## Retention time of a stored 1 under constant leakage

### Problem

A model DRAM cell consists of a storage capacitor $C_s$ and an access transistor that connects its storage node to a bitline of capacitance $C_b$. The leakage current $I$ is counted positive when it carries positive charge away from the storage node. At 85 °C the data are:

| Quantity | Symbol | Value |
|---|---|---|
| Cell capacitance | $C_s$ | 10 fF |
| Bitline capacitance | $C_b$ | 50 fF |
| Leakage current | $I$ | 1 fA |
| Node voltage just after writing a 1 | $V_1$ | 1.1 V |
| Bitline precharge voltage | $V_{\text{pre}}$ | 0.55 V |
| Least resolvable bitline signal (assumed) | $V_{\min}$ | 50 mV |

The following premises define the model.

- Both capacitances are independent of voltage, and their far electrodes stay at fixed potentials.
- While the cell is idle, $I$ depends neither on time nor on the node voltage.
- For a read, the bitline floats at $V_{\text{pre}}$ and the access transistor then conducts until both nodes have the same voltage. Leakage during this step and charge coupled in from the word line are set to zero.
- The sense amplifier compares the bitline with a reference at $V_{\text{pre}}$. It reads a 1 correctly if the bitline has risen by at least $V_{\min}$.

(a) Find the bitline signal for a read immediately after writing.

(b) Derive the retention time $t_r$ of the stored 1 and evaluate it. How many elementary charges has the node lost by then?

(c) How does $t_r$ change if $V_{\min}$ rises by 1 mV, if $C_s$ rises by 1 fF, or if $C_b$ rises by 1 fF, with all other data fixed?

(d) The cell is refreshed every 64 ms. What is the largest constant leakage for which the 1 is still readable at each refresh?

(e) At what bitline capacitance does the retention time fall to zero?

### Solution

**(a) Charge sharing.** Let the storage node be at $V_s$ when the read begins. The far electrode of the cell capacitor is at $V_P$, and that of the bitline capacitance is at $V_G$. Once the transistor conducts, the two nodes form one isolated conductor, so their total charge is conserved. With the common final voltage $V_f$,

$$
C_s(V_s-V_P)+C_b(V_{\text{pre}}-V_G)=C_s(V_f-V_P)+C_b(V_f-V_G).
$$

The terms in $V_P$ and $V_G$ cancel, which leaves

$$
V_f=\frac{C_sV_s+C_bV_{\text{pre}}}{C_s+C_b}.
$$

The bitline signal is the rise above the precharge level:

$$
\Delta V=V_f-V_{\text{pre}}=\frac{C_s}{C_s+C_b}\,(V_s-V_{\text{pre}})=\frac{V_s-V_{\text{pre}}}{1+C_b/C_s}.
$$

Immediately after writing, $V_s=V_1$. The divisor is $1+C_b/C_s=$ 6, and the voltage difference is $V_1-V_{\text{pre}}=$ 0.550 V. The initial signal is therefore

$$
\Delta V(0)=\frac{0.550\ \text{V}}{6}=91.7\ \text{mV}.
$$

This exceeds $V_{\min}$, so the fresh 1 is readable.

**(b) Retention time.** While the cell is idle, the charge on the storage node decreases at the rate $I$:

$$
C_s\frac{dV_s}{dt}=-I .
$$

Since $I$ and $C_s$ are constant, integration from $V_s(0)=V_1$ gives

$$
V_s(t)=V_1-\frac{I\,t}{C_s}.
$$

The node falls at $I/C_s=$ 100 mV/s. By the result of part (a), the condition $\Delta V\ge V_{\min}$ is equivalent to a lower limit on the node voltage:

$$
V_s\ge V_c=V_{\text{pre}}+\left(1+\frac{C_b}{C_s}\right)V_{\min}.
$$

Numerically,

$$
V_c=0.55\ \text{V}+6\times 0.050\ \text{V}=0.850\ \text{V}.
$$

Because $V_s$ falls steadily, the 1 is readable up to the moment when $V_s(t_r)=V_c$. Solving for that moment yields

$$
t_r=\frac{C_s}{I}\left[V_1-V_{\text{pre}}-\left(1+\frac{C_b}{C_s}\right)V_{\min}\right],
$$

provided that the bracket is not negative. Here the bracket is $V_1-V_c=$ 0.250 V. With 1 fF·V = 1 fC and 1 fC/fA = 1 s,

$$
t_r=\frac{10\ \text{fF}}{1\ \text{fA}}\times 0.250\ \text{V}=2.50\ \text{s}.
$$

The charge lost by then is $Q=I\,t_r=$ 2.50 fC, which corresponds to $Q/e=$ 1.56 × 10⁴ elementary charges.

The same time follows from the bitline signal. Inserting $V_s(t)$ into the charge-sharing result gives

$$
\Delta V(t)=\Delta V(0)-\frac{I\,t}{C_s+C_b}.
$$

The available signal thus shrinks at 16.7 mV/s. It has to fall from 91.7 mV to 50 mV, which takes 2.50 s.

**(c) Sensitivities.** Multiplying out the bracket gives a form that is linear in each of the three quantities:

$$
t_r=\frac{C_s(V_1-V_{\text{pre}})-(C_s+C_b)V_{\min}}{I}.
$$

The first term is the time the node would need to fall to $V_{\text{pre}}$, 5.50 s. The second is the time given up to the sense amplifier's requirement, 3 s. The derivatives are

$$
\frac{\partial t_r}{\partial V_{\min}}=-\frac{C_s+C_b}{I},\qquad
\frac{\partial t_r}{\partial C_s}=\frac{V_1-V_{\text{pre}}-V_{\min}}{I},\qquad
\frac{\partial t_r}{\partial C_b}=-\frac{V_{\min}}{I}.
$$

Because of the linearity, they give the finite changes directly:

- 1 mV more in $V_{\min}$ shortens $t_r$ by 60 ms.
- 1 fF more in $C_s$ lengthens $t_r$ by 500 ms.
- 1 fF more in $C_b$ shortens $t_r$ by 50 ms.

One added femtofarad in the cell therefore compensates for 10 fF added to the bitline.

**(d) Largest leakage.** The 1 is readable at each refresh if $t_r\ge t_{\text{ref}}$, where $t_{\text{ref}}$ is the refresh interval. Each refresh is taken to restore the node to $V_1$. Solving the equality for the current gives

$$
I_{\max}=\frac{C_s(V_1-V_{\text{pre}})-(C_s+C_b)V_{\min}}{t_{\text{ref}}}.
$$

The numerator is the tolerable charge loss found in part (b), so

$$
I_{\max}=\frac{2.50\ \text{fC}}{0.0640\ \text{s}}=39.1\ \text{fA}.
$$

With the other data fixed, the leakage may be 39.1 times the stated value before the 1 becomes unreadable at the end of a refresh interval.

**(e) Limiting bitline capacitance.** Setting the numerator of $t_r$ to zero and solving for $C_b$ gives

$$
C_{b,\max}=C_s\,\frac{V_1-V_{\text{pre}}-V_{\min}}{V_{\min}}.
$$

With the data of the cell,

$$
C_{b,\max}=10\ \text{fF}\times\frac{0.500\ \text{V}}{0.050\ \text{V}}=100\ \text{fF}.
$$

At this capacitance the initial signal equals $V_{\min}$, and any positive leakage makes the 1 unreadable after an arbitrarily short wait. For a larger $C_b$, even the freshly written 1 fails the sensing condition. This limit does not contain $I$: lowering the leakage stretches a positive retention time, but it cannot restore a sense margin that is missing at the start.

The bitline capacitance $C_b$ runs from zero to just below $C_{b,\max}$ in the plot of the retention time $t_r$ for three leakage currents, with $C_s=$ 10 fF, $V_1=$ 1.1 V, $V_{\text{pre}}=$ 0.55 V and $V_{\min}=$ 50 mV held fixed. A larger leakage gives a lower and flatter line, but all three lines head for zero at the same capacitance, 100 fF.

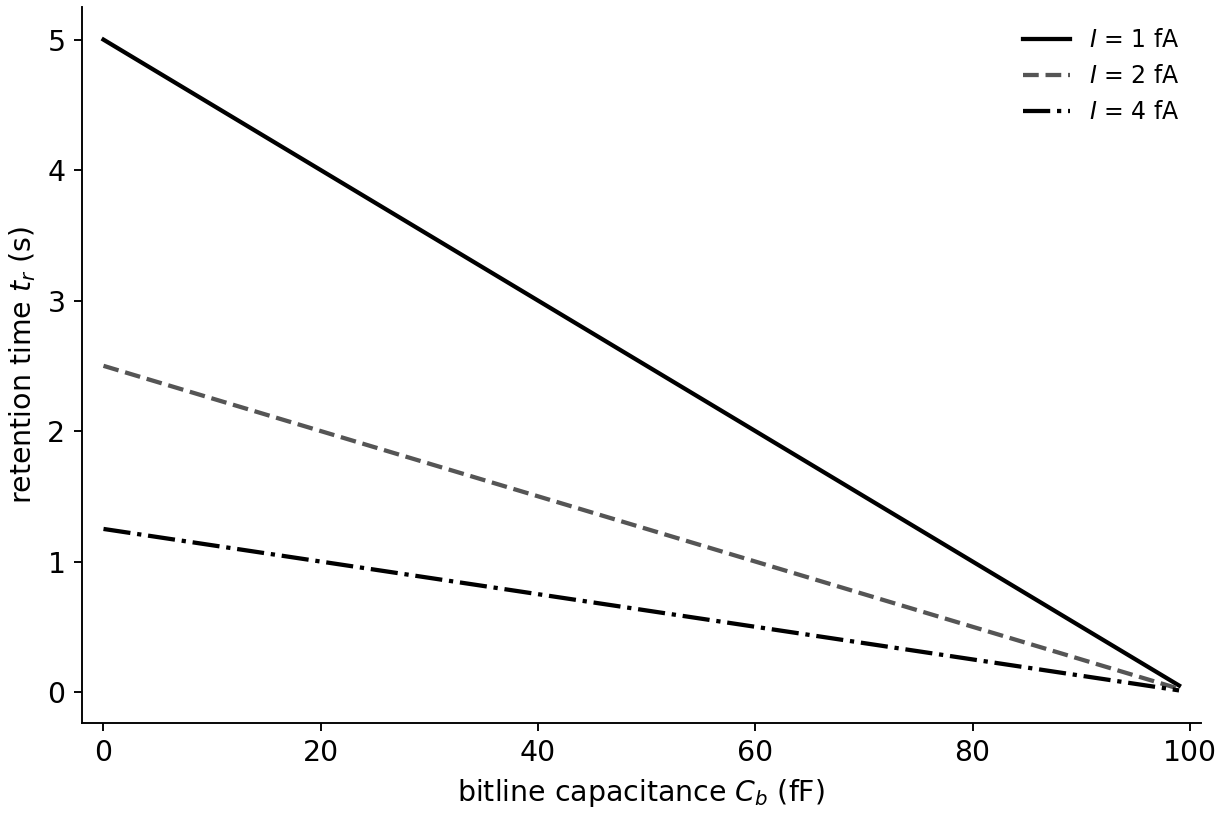

